Two colours on an air-filled silicon mark: the worst depth

PROBLEM
An alignment mark is a silicon grating with lines and spaces of equal width. Air fills the spaces, with an assumed refractive index m = 1 at both wavelengths. The sensor illuminates the mark at normal incidence with vacuum wavelengths λ₁ = 532 nm and λ₂ = 633 nm and reads the first diffraction order of each. Each signal S is normalised to its own maximum over the depth d, and the sensor uses the stronger one. Which depth between λ₂/(4m) = 158.25 nm and 3λ₁/(4m) = 399.00 nm is worst, and what signal is left there?

Model: scalar diffraction from a thin phase grating. Line tops and space floors reflect with the same complex amplitude r at a given wavelength, and no light returns from below the silicon surface.

SOLUTION, AS MARGIN COMMENTS

① Where the sine squared comes from.
Light from the floors travels 2d further in the medium, so its phase differs by φ = 4πmd/λ. Over one period, the first Fourier coefficient of the reflected field is

A = r(1 − e^(iφ))/(iπ), so |A|² = (4|r|²/π²) sin²(φ/2).

Division by the maximum removes |r|², and with it the optical constants of silicon:

S = sin²ψ, ψ = φ/2 = 2πmd/λ.

The first nonzero dead depth, S = 0, lies at ψ = π, or d = λ/(2m). This gives 266.0 nm for λ₁ and 316.5 nm for λ₂.

② What “near the dead depth” means.
At the lower end of the depth range ψ₂ = π/2, and at the upper end ψ₁ = 3π/2. Since ψ₁ > ψ₂, both angles stay between π/2 and 3π/2. There sin²ψ grows strictly with the distance |ψ − π|, so the stronger signal belongs to the angle farther from π. The range has nonzero width if λ₂ < 3λ₁, which is the origin of that condition.

③ Why the minimum is a crossing.
No derivative has to vanish. Let the two angles lie equally far from π on opposite sides:

ψ₁ − π = π − ψ₂, so 2πmd(1/λ₁ + 1/λ₂) = 2π,

d* = λ₁λ₂/[m(λ₁ + λ₂)].

Both angles increase with d. A shallower mark moves ψ₂ further below π, and a deeper one moves ψ₁ further above π. Either change strengthens the stronger signal, so d* is the unique minimum in the range.

④ The signal that is left.
At d* the common distance from π is

δ = 2πλ₂/(λ₁ + λ₂) − π = π(λ₂ − λ₁)/(λ₁ + λ₂),

and both signals equal

S* = sin²[π(λ₂ − λ₁)/(λ₁ + λ₂)].

⑤ Numbers.
d* = (532 nm × 633 nm)/[1 × (532 nm + 633 nm)] = 289 nm

δ = π × (101 nm)/(1165 nm) = 0.272 rad

S* = sin²(0.272 rad) = 0.0724

⑥ Why neither dead depth is the worst.
At d = 266.0 nm the λ₁ signal vanishes, but λ₂ still gives 0.231. At d = 316.5 nm the roles are exchanged, and λ₁ gives 0.315. Both values exceed S*.

The plot below shows both normalised signals over the whole depth range, for λ₁ = 532 nm, λ₂ = 633 nm and m = 1. The stronger signal is that of λ₂ to the left of d* and that of λ₁ to the right, so the upper of the two curves has its lowest point at the crossing, between the two dead depths.

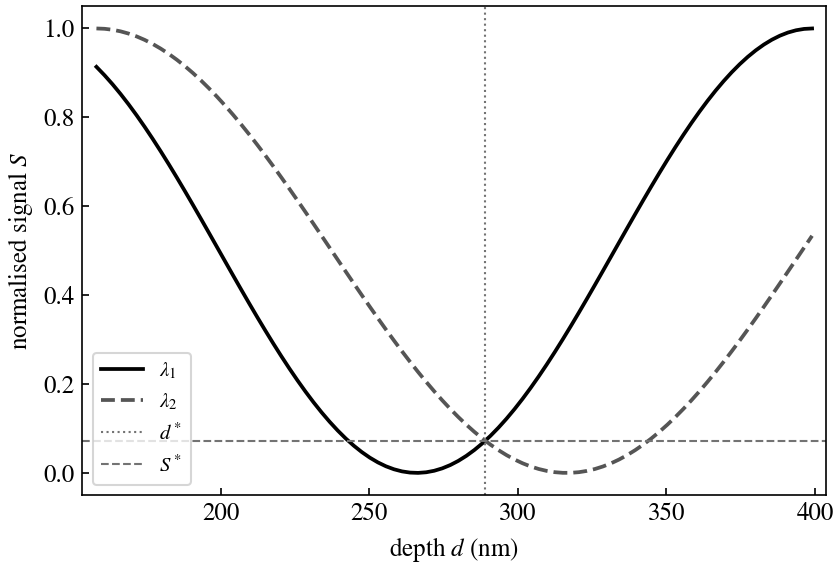

Answer: the worst depth is 289 nm, where each colour gives 7.24 % of its own maximum.